\section*{Conventions}

Let $T$ be a real symmetric tridiagonal matrix of order $n$ with eigenvalues $e_j$ and orthonormal eigenvectors $v_j$. Norms are Euclidean for vectors and spectral for matrices, unless marked F for Frobenius. One step of inverse iteration with the real shift $s$ takes a unit vector $x$ to the unit vector $z$ given by
\begin{equation}
(T-s)\,y=x,\qquad z=y/\|y\| .
\label{eq:step}
\end{equation}
The eigenvalues are divided into wanted and unwanted ones. $P$ is the orthogonal projector on the wanted eigenvectors, and $Q=1-P$. The largest distance of a wanted eigenvalue from $s$ is $d_1$, the smallest distance of an unwanted one is $d_2$, and we require $d_1<d_2$. If a single eigenvalue $e_1$ is wanted and $e_2$ is the next nearest to $s$, then $d_1=|e_1-s|$ and $d_2=|e_2-s|$.

The error angle $\theta(w)$ of a nonzero vector $w$ is defined by $\cos\theta(w)=\|Pw\|/\|w\|$ and $\sin\theta(w)=\|Qw\|/\|w\|$. Both projectors commute with $T$, and expansion in the $v_j$ gives for every $w$
\begin{equation}
\|(T-s)Pw\|\le d_1\|Pw\|,\qquad \|(T-s)Qw\|\ge d_2\|Qw\| .
\label{eq:basic}
\end{equation}

\section*{Problem 1. The rate}

Suppose that there is no rounding, that $s$ is not an eigenvalue and that $Px\neq0$. Find the factor by which one step reduces the tangent of the error angle, and show that the factor can be attained. How many steps suffice to bring the tangent from $\tan\theta_0$ down to a smaller value $\xi>0$?

\paragraph{Solution.}
Projecting \eqref{eq:step} gives $Px=(T-s)Py$ and $Qx=(T-s)Qy$. By \eqref{eq:basic}, $\|Py\|\ge\|Px\|/d_1$ and $\|Qy\|\le\|Qx\|/d_2$. Dividing the second inequality by the first,
\begin{equation}
\tan\theta(y)\le\rho\,\tan\theta(x),\qquad \rho=\frac{d_1}{d_2}<1 .
\label{eq:rate}
\end{equation}
For a single wanted eigenvalue $\rho=|e_1-s|/|e_2-s|$. The start $x=v_1\cos\theta+v_2\sin\theta$ then gives
\begin{equation}
y=\frac{\cos\theta}{e_1-s}\,v_1+\frac{\sin\theta}{e_2-s}\,v_2 ,
\end{equation}
for which \eqref{eq:rate} is an equality. Components along more distant eigenvectors are reduced, relative to the wanted one, by the factors $|e_1-s|/|e_j-s|\le\rho$.

Normalisation does not change the angle, so $m$ steps multiply the tangent by at most $\rho^m$. The target is reached once
\begin{equation}
m\ge\frac{\ln(\tan\theta_0/\xi)}{\ln(1/\rho)} .
\end{equation}

\section*{Problem 2. Where the error of the solve goes}

A small $\rho$ calls for a shift close to $e_1$, which makes the condition number $\max_j|e_j-s|/|e_1-s|$ of $T-s$ large. From here on take as a premise that the solver is backward stable: the computed solution $\hat y$ satisfies
\begin{equation}
(T-s+E)\,\hat y=x,\qquad \|E\|\le\eta=c\,u\,\|T\| ,
\label{eq:back}
\end{equation}
with $T-s+E$ nonsingular. Here $u$ is the unit roundoff and $c$ is a constant of the solver. The matrix $E$ may differ from one solve to the next. Rounding in normalisation and orthogonalisation is not part of the model.

(a) For a single wanted eigenvalue with $d_1>0$, bound the parts of the error $\delta=\hat y-y$ along $v_1$ and perpendicular to it.

(b) Work out the case
\begin{equation}
T-s=\begin{pmatrix}\eta&0\\0&g\end{pmatrix},\qquad
E=\frac{\eta}{2}\begin{pmatrix}-1&1\\1&-1\end{pmatrix},\qquad
x=\begin{pmatrix}1\\0\end{pmatrix},
\end{equation}
with $g>\eta$.

\paragraph{Solution.}
(a) Subtracting \eqref{eq:step} from \eqref{eq:back} gives
\begin{equation}
(T-s)\,\delta=-E\hat y .
\label{eq:delta}
\end{equation}
The right side has norm at most $\eta\|\hat y\|$. Projecting with $P$ and with $Q$,
\begin{equation}
\frac{|v_1^{\mathsf T}\delta|}{\|\hat y\|}\le\frac{\eta}{d_1},\qquad
\frac{\|Q\delta\|}{\|\hat y\|}\le\frac{\eta}{d_2} .
\label{eq:parts}
\end{equation}
For $d_1\le\eta$ the first bound allows an error as large as $\hat y$ itself. The second does not contain $d_1$, so it does not deteriorate as the shift approaches $e_1$.

Equation \eqref{eq:delta} is itself a step of inverse iteration, applied to the vector $-E\hat y$. If $v_1^{\mathsf T}E\hat y\neq0$, Problem 1 therefore gives
\begin{equation}
\tan\theta(\delta)\le\rho\,\tan\theta(E\hat y).
\end{equation}
The error lies mainly along the wanted vector whenever $\tan\theta(E\hat y)\ll1/\rho$. An error along $v_1$ rescales the wanted component, and the scale of $\hat y$ is removed by normalisation.

(b) The eigenvalues of $E$ are $0$ and $-\eta$, so $\|E\|=\eta$. The unperturbed solution is $y=(1/\eta,\,0)^{\mathsf T}$. The perturbed matrix has determinant $\eta(g-\eta)/2$, and
\begin{equation}
\hat y=\frac{1}{g-\eta}\begin{pmatrix}(2g-\eta)/\eta\\-1\end{pmatrix},\qquad
\delta=\frac{1}{g-\eta}\begin{pmatrix}g/\eta\\-1\end{pmatrix}.
\end{equation}
The relative error $\|\delta\|/\|y\|$ exceeds $g/(g-\eta)>1$. The two components of $\delta$, however, have magnitudes in the ratio $g/\eta=d_2/d_1$, and
\begin{equation}
\tan\theta(\hat y)=\frac{\eta}{2g-\eta} .
\end{equation}
As $\eta/g\to0$, the length of the solution is wrong by a factor of 2 while its error angle tends to zero. In this sense the ill-conditioning is benign.

\section*{Problem 3. The residual}

Let $z=\hat y/\|\hat y\|$ and $r=(T-s)z$. Any number of eigenvalues may be wanted, and $s$ may coincide with one of them.

(a) Bound $\|r\|$ and $\sin\theta(z)$ for a start with $Px\neq0$.

(b) Let the shift be accurate in the sense $d_1\le3\eta$, and let the start satisfy $\cos\theta(x)\ge n^{-1/2}$. Give a condition under which two steps produce a residual of order $u\|T\|$.

\paragraph{Solution.}
(a) Dividing \eqref{eq:back} by $\|\hat y\|$ gives
\begin{equation}
r=\frac{x}{\|\hat y\|}-Ez,\qquad \|r\|\le\frac{1}{\|\hat y\|}+\eta .
\label{eq:growth}
\end{equation}
A long solution vector thus certifies a small residual. To bound its length from below, project \eqref{eq:back} with $P$:
\begin{equation}
Px=(T-s)P\hat y+PE\hat y,\qquad\text{so}\qquad
\cos\theta(x)\le(d_1+\eta)\,\|\hat y\| .
\end{equation}
Inserting this in \eqref{eq:growth},
\begin{equation}
\|r\|\le\eta+\frac{d_1+\eta}{\cos\theta(x)} .
\label{eq:res}
\end{equation}
No gap enters this bound. The gap enters the angle: $Qr=(T-s)Qz$ and \eqref{eq:basic} give
\begin{equation}
\sin\theta(z)\le\frac{\|r\|}{d_2} .
\label{eq:angle}
\end{equation}

(b) The value $n^{-1/2}$ is the root mean square component, along a fixed direction, of a unit vector distributed uniformly on the sphere, because its $n$ squared components have equal means and add up to 1. With $d_1\le3\eta$, equations \eqref{eq:res} and \eqref{eq:angle} give for the first iterate $z^{(1)}$
\begin{equation}
\sin\theta(z^{(1)})\le\frac{(1+4\sqrt n)\,\eta}{d_2} .
\label{eq:first}
\end{equation}
If the right side is at most $\sqrt3/2$, the second step starts with $\cos\theta\ge1/2$. Then \eqref{eq:res} and \eqref{eq:angle} yield
\begin{equation}
\|r^{(2)}\|\le R\equiv9\eta=9c\,u\|T\|,\qquad
\sin\theta(z^{(2)})\le\frac{R}{d_2} .
\label{eq:R}
\end{equation}
The residual is $O(u\|T\|)$ however large the condition number of $T-s$ is.

\section*{Problem 4. Overlap of independently computed vectors}

Two unit vectors $z_a$ and $z_b$ have been computed separately with shifts $s_a$ and $s_b$. Their residuals $r_a=(T-s_a)z_a$ and $r_b=(T-s_b)z_b$ have norms at most $R$.

(a) Bound the overlap $\omega=z_a^{\mathsf T}z_b$ for $s_a\neq s_b$.

(b) Show with a matrix of order 2 that an overlap of order $u\|T\|/g$ can occur between eigenvalues a distance $g$ apart.

(c) Let the wanted eigenvalue be $p$-fold degenerate. Without rounding, $p$ independent start vectors, each uniform on the unit sphere, are iterated to convergence. Find the mean square overlap, and the mean square Frobenius distance of $D=\sum_a z_az_a^{\mathsf T}$ from $P$.

\paragraph{Solution.}
(a) We have $z_a^{\mathsf T}r_b=z_a^{\mathsf T}Tz_b-s_b\omega$ and $z_b^{\mathsf T}r_a=z_b^{\mathsf T}Tz_a-s_a\omega$. Since $T$ is symmetric, it drops out of the difference:
\begin{equation}
(s_a-s_b)\,\omega=z_a^{\mathsf T}r_b-z_b^{\mathsf T}r_a .
\label{eq:identity}
\end{equation}
By the Cauchy--Schwarz inequality,
\begin{equation}
|\omega|\le\frac{\|r_a\|+\|r_b\|}{|s_a-s_b|}\le\frac{2R}{|s_a-s_b|} .
\label{eq:overlap}
\end{equation}

(b) Take $T=\mathrm{diag}(e,\,e+g)$ with $g>0$, the shifts $s_a=e$ and $s_b=e+g$, and the two eigenvectors as starts. Let the backward errors be off-diagonal, with elements $\eta$ in the first solve and $\pm\eta$ in the second:
\begin{equation}
\begin{pmatrix}0&\eta\\\eta&g\end{pmatrix}\hat y_a=\begin{pmatrix}1\\0\end{pmatrix},\qquad
\begin{pmatrix}-g&\pm\eta\\\pm\eta&0\end{pmatrix}\hat y_b=\begin{pmatrix}0\\1\end{pmatrix}.
\end{equation}
The solutions are $\hat y_a=(-g,\,\eta)^{\mathsf T}/\eta^2$ and $\hat y_b=(\pm\eta,\,g)^{\mathsf T}/\eta^2$. With the upper sign both solves see the same perturbation, both vectors are turned through the same angle, and $\omega=0$. With the lower sign they are turned in opposite senses, and
\begin{equation}
\omega=\frac{2g\eta}{g^2+\eta^2} .
\label{eq:example}
\end{equation}
For $\eta\ll g$ this is $2c\,u\|T\|/g$ to leading order. Both residuals have the norm $g\eta/\sqrt{g^2+\eta^2}$, so the overlap is the fraction $g/\sqrt{g^2+\eta^2}$ of the first bound in \eqref{eq:overlap}. That bound is attained as $\eta/g\to0$. The two signs give equal residual norms; the loss of orthogonality comes from the difference between the two backward errors.

(c) On the eigenspace, $(T-s)^{-1}$ is a multiple of the identity, so the iteration does not change the direction of $Px$. By Problem 1 the iterates converge, up to sign, to $Px/\|Px\|$. The limits are therefore independent and, up to sign, uniform on the unit sphere of a space of dimension $p$. The argument of Problem 3(b) gives $\langle\omega_{ab}^2\rangle=1/p$ for $a\neq b$.

Since $PD=D$ and $\mathrm{tr}\,D=\mathrm{tr}\,P=p$,
\begin{equation}
\|D-P\|_{\mathrm F}^2=\mathrm{tr}\,D^2-p=\sum_{a\neq b}\omega_{ab}^2 .
\end{equation}
The sum has $p(p-1)$ terms, hence
\begin{equation}
\bigl\langle\|D-P\|_{\mathrm F}^2\bigr\rangle=p-1 .
\label{eq:density}
\end{equation}
Each vector is an eigenvector and $D$ has the right trace, yet for $p>1$ the matrix $D$ is in general not the projector.

\section*{Problem 5. Clusters and their cost}

Overlaps up to a tolerance $\tau$ are acceptable, and all residuals are at most $R$.

(a) Divide the shifts into clusters such that \eqref{eq:overlap} guarantees the tolerance between the computed vectors of different clusters.

(b) Show that orthogonalising one vector against another does not bring an inverse gap into its residual.

(c) Count the floating-point operations of one Gram--Schmidt pass over $k$ linearly independent vectors of a cluster. Compare them with those of $m$ steps per vector, if a tridiagonal solve costs $\gamma n$ operations. Normalisations are counted with the solves.

\paragraph{Solution.}
(a) By \eqref{eq:overlap}, $|\omega|\le\tau$ whenever the shifts differ by at least
\begin{equation}
g_\tau=\frac{2R}{\tau}=\frac{18c\,u\|T\|}{\tau} .
\label{eq:gtau}
\end{equation}
Sort the shifts and cut the list wherever two neighbours differ by $g_\tau$ or more. The pieces are the clusters. Between neighbours inside a cluster the bound $2R/|s_a-s_b|$ does not guarantee the tolerance, so we orthogonalise the vectors of each cluster explicitly.

(b) For $|\omega|<1$ the new unit vector is $w=(z_b-\omega z_a)/\sqrt{1-\omega^2}$. Using $(T-s_b)z_a=r_a+(s_a-s_b)z_a$ and then \eqref{eq:identity},
\begin{equation}
\sqrt{1-\omega^2}\,(T-s_b)w
=\bigl[r_b-(z_a^{\mathsf T}r_b)z_a\bigr]-\omega r_a+(z_b^{\mathsf T}r_a)z_a .
\end{equation}
The bracket is an orthogonal projection of $r_b$ and has norm at most $R$. Hence
\begin{equation}
\|(T-s_b)w\|\le\frac{(2+|\omega|)\,R}{\sqrt{1-\omega^2}} .
\end{equation}
The gap has cancelled, because the admixture $\omega$ multiplied by the distance of the shifts is at most $2R$. The residual stays of order $u\|T\|$ as long as $|\omega|$ is bounded away from 1.

(c) Removing one finished vector from the current one takes a scalar product and a vector update, which we count as $2n$ operations each. The $j$th vector has $j-1$ predecessors, so
\begin{equation}
W_{\mathrm{GS}}=\sum_{j=1}^{k}4n(j-1)=2nk(k-1).
\label{eq:cost}
\end{equation}
The solves cost $W_{\mathrm{solve}}=m\gamma nk$, and
\begin{equation}
\frac{W_{\mathrm{GS}}}{W_{\mathrm{solve}}}=\frac{2(k-1)}{m\gamma} .
\label{eq:ratio}
\end{equation}
A cluster of $k$ vectors thus costs $O(nk)$ in solves and $O(nk^2)$ in reorthogonalisation. The second cost is the larger for $k>1+m\gamma/2$.

\section*{Problem 6. The O 1s cluster in a model MgO supercell}

A periodic rock-salt MgO supercell consists of $L\times L\times L$ cubic cells of edge $a_0$, with $L\ge2$, and is treated at zero supercell wave vector. Its $k=4L^3$ oxygen sites form a face-centred cubic lattice. The following model is assumed, and all results are those of the model.

The orthonormal basis has an assumed $b=$ 20 functions per atom, so $n=2bk$. The Hamiltonian $H$ contains an uncoupled block with one 1s orbital per oxygen site, on-site energy $\varepsilon_0$ and matrix element $-t$ between nearest neighbours, with an assumed $t=$ 1 meV. All other eigenvalues lie at least an assumed $\Delta=$ 400 eV from the levels of this block. Further assumed values are $\|T\|=$ 1300 eV, $c=$ 10 and $\gamma=$ 20.

The reduction to tridiagonal form is taken to give a matrix $T$ orthogonally similar to $H+F$, with $F$ symmetric and $\|F\|\le\eta$. Each shift lies within $\eta$ of its eigenvalue of $T$, and each start satisfies $\cos\theta\ge n^{-1/2}$. Use $u=2^{-53}$ and $\tau=$ 1 × 10⁻¹².

(a) Find the width of the O 1s band, and its levels and multiplicities for $L=2$.

(b) For $L=2$, bound the rate, the residual and the error angle.

(c) Bound the overlaps and identify the cluster.

(d) For $L=2$, with $F=0$ and the conditions of Problem 4(c), find the error of the core density matrix per spin if reorthogonalisation is omitted.

(e) Find the cost of one Gram--Schmidt pass for $L=2$, $4$ and $6$, and compare it with $m=2$ solves per vector.

\paragraph{Solution.}
(a) The 12 nearest neighbours lie at $(a_0/2)(\pm1,\pm1,0)$ and its permutations. The allowed wave vectors are $2\pi(\nu_x,\nu_y,\nu_z)/(La_0)$ with integer $\nu_i$. Summing the Bloch phases over the neighbours gives
\begin{equation}
\varepsilon=\varepsilon_0-4t\,f,\qquad
f=C_xC_y+C_yC_z+C_zC_x,\qquad C_i=\cos\frac{\pi\nu_i}{L} .
\end{equation}
Let each $\nu_i$ run from $0$ to $2L-1$. Adding $L$ to all three integers, modulo $2L$, gives the same state, so every state appears twice and there are $4L^3$ states. As $f$ is linear in each $C_i$, its extremes lie at the corners $C_i=\pm1$, where it equals $3$ or $-1$. These corners are allowed for every $L$, so the band width is $16t=$ 16 meV.

For $L=2$ each $C_i$ takes the values $1,0,-1,0$. Of the 64 triples, 2 have $f=3$, 12 have $f=1$, 32 have $f=0$ and 18 have $f=-1$. Halving these counts gives the levels:
\begin{center}
\begin{tabular}{lcccc}
$\varepsilon-\varepsilon_0$ & $-12t$ & $-4t$ & $0$ & $4t$\\
multiplicity $p$ & 1 & 6 & 16 & 9
\end{tabular}
\end{center}
Here $k=$ 32 and $n=$ 1280, and the smallest distance between distinct levels is $g=4t=$ 4 meV.

(b) The backward error is bounded by $\eta=$ 1.44 × 10⁻¹² eV. By Weyl's perturbation theorem, $F$ moves each eigenvalue by at most $\eta$. A level therefore becomes a multiplet of width at most $2\eta$, and each of its shifts lies within $2\eta$ of the original level. Taking one whole multiplet as wanted, we have $d_1\le3\eta$ and $d_2\ge g-3\eta$.

The factor in \eqref{eq:rate} is then at most $3\eta/(g-3\eta)=$ 1.08 × 10⁻⁹. With rounding included, \eqref{eq:first} bounds the sine of the error angle after one step by 5.20 × 10⁻⁸, which is below $\sqrt3/2$. So \eqref{eq:R} applies: after two steps the residual is at most $R=$ 1.30 × 10⁻¹¹ eV, and the sine of the angle between the vector and the subspace of its multiplet is at most 3.25 × 10⁻⁹.

(c) Shifts of different multiplets differ by at least $g-4\eta$ for $L=2$, and \eqref{eq:overlap} bounds their overlap by 6.49 × 10⁻⁹. The backward errors of Problem 4(b) would give the overlap 7.22 × 10⁻¹⁰ across the gap $g$, by \eqref{eq:example}. This exceeds $\tau$, so the premises permit a violation of the tolerance even between distinct levels. Within one multiplet the shifts differ by at most $4\eta$. There $2R$ exceeds the distance of the shifts, and \eqref{eq:overlap} with the residual bound $R$ places no restriction on the overlap.

The threshold \eqref{eq:gtau} is $g_\tau=$ 26.0 eV, and
\begin{equation}
16t+4\eta<g_\tau<\Delta-4\eta .
\end{equation}
The left side bounds the spread of all O 1s shifts, and the right side bounds from below their distance to any other shift. Neither depends on $L$. The whole O 1s band is thus a single cluster of $k=4L^3$ vectors, separate from the rest of the spectrum. A computed O 1s vector and a computed vector outside the band, both with residual at most $R$, overlap by at most $2R/(\Delta-4\eta)=$ 6.49 × 10⁻¹⁴, which is below $\tau$.

The bound \eqref{eq:overlap}, capped at 1, is compared in the figure with the example \eqref{eq:example} at $g=|s_a-s_b|$ and with the tolerance $\tau$, for fixed $\eta=$ 1.44 × 10⁻¹² eV and $R=9\eta$. For distances large compared with $\eta$ both overlaps fall as the inverse distance, and the bound crosses the tolerance at $g_\tau=$ 26.0 eV. Both still lie above $\tau$ at the band width $16t$, and both lie below it at the distance $\Delta$ to the rest of the spectrum.

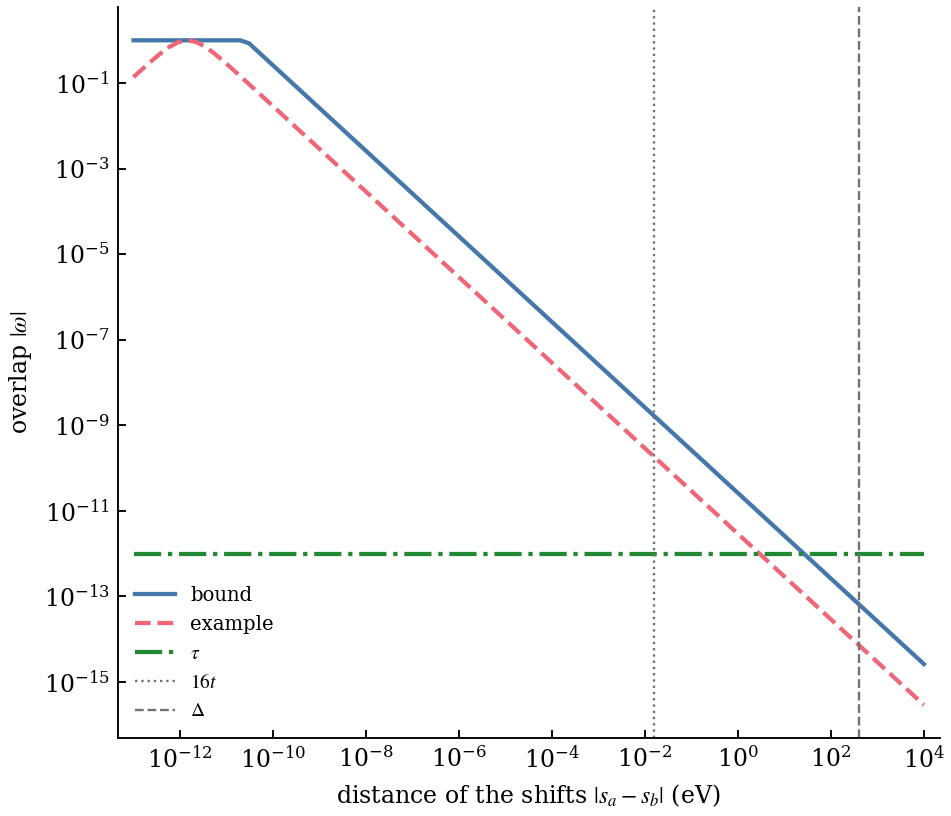

(d) The core density matrix per spin is the projector $P_{\mathrm{core}}$ on the $k$ band states, with $\|P_{\mathrm{core}}\|_{\mathrm F}^2=k$. Let $D_{\mathrm{core}}$ be the sum of $z_az_a^{\mathsf T}$ over all $k$ computed vectors. The four eigenspaces are mutually orthogonal, so the squared errors \eqref{eq:density} add to $\sum(p-1)=k-4$, and
\begin{equation}
\frac{\bigl\langle\|D_{\mathrm{core}}-P_{\mathrm{core}}\|_{\mathrm F}^2\bigr\rangle^{1/2}}{\|P_{\mathrm{core}}\|_{\mathrm F}}=\sqrt{\frac{k-4}{k}} .
\end{equation}
This relative error is 0.935, although the trace, and with it the number of core electrons, is correct. The $k$ vectors are linearly independent with probability 1. Gram--Schmidt turns them into an orthonormal basis of the core subspace, for which $D_{\mathrm{core}}=P_{\mathrm{core}}$.

(e) With $n=2bk$, equation \eqref{eq:cost} becomes $W_{\mathrm{GS}}=4bk^2(k-1)$, while $W_{\mathrm{solve}}=2bm\gamma k^2$. Together with \eqref{eq:ratio} this gives:
\begin{center}
\begin{tabular}{ccccc}
$L$ & $k$ & $n$ & $W_{\mathrm{GS}}$ & $W_{\mathrm{GS}}/W_{\mathrm{solve}}$\\
\hline
2 & 32 & 1280 & 2.54 × 10⁶ & 1.55\\
4 & 256 & 10240 & 1.34 × 10⁹ & 12.75\\
6 & 864 & 34560 & 5.15 × 10¹⁰ & 43.15
\end{tabular}
\end{center}
Reorthogonalisation costs more than the solves for $k>$ 21, which already holds at $L=2$. Every added oxygen atom adds one state to a band of fixed width and so enlarges the same cluster. At fixed $m$, the solves for the O 1s states of the model grow as the square of the number of atoms, and their reorthogonalisation grows as its cube.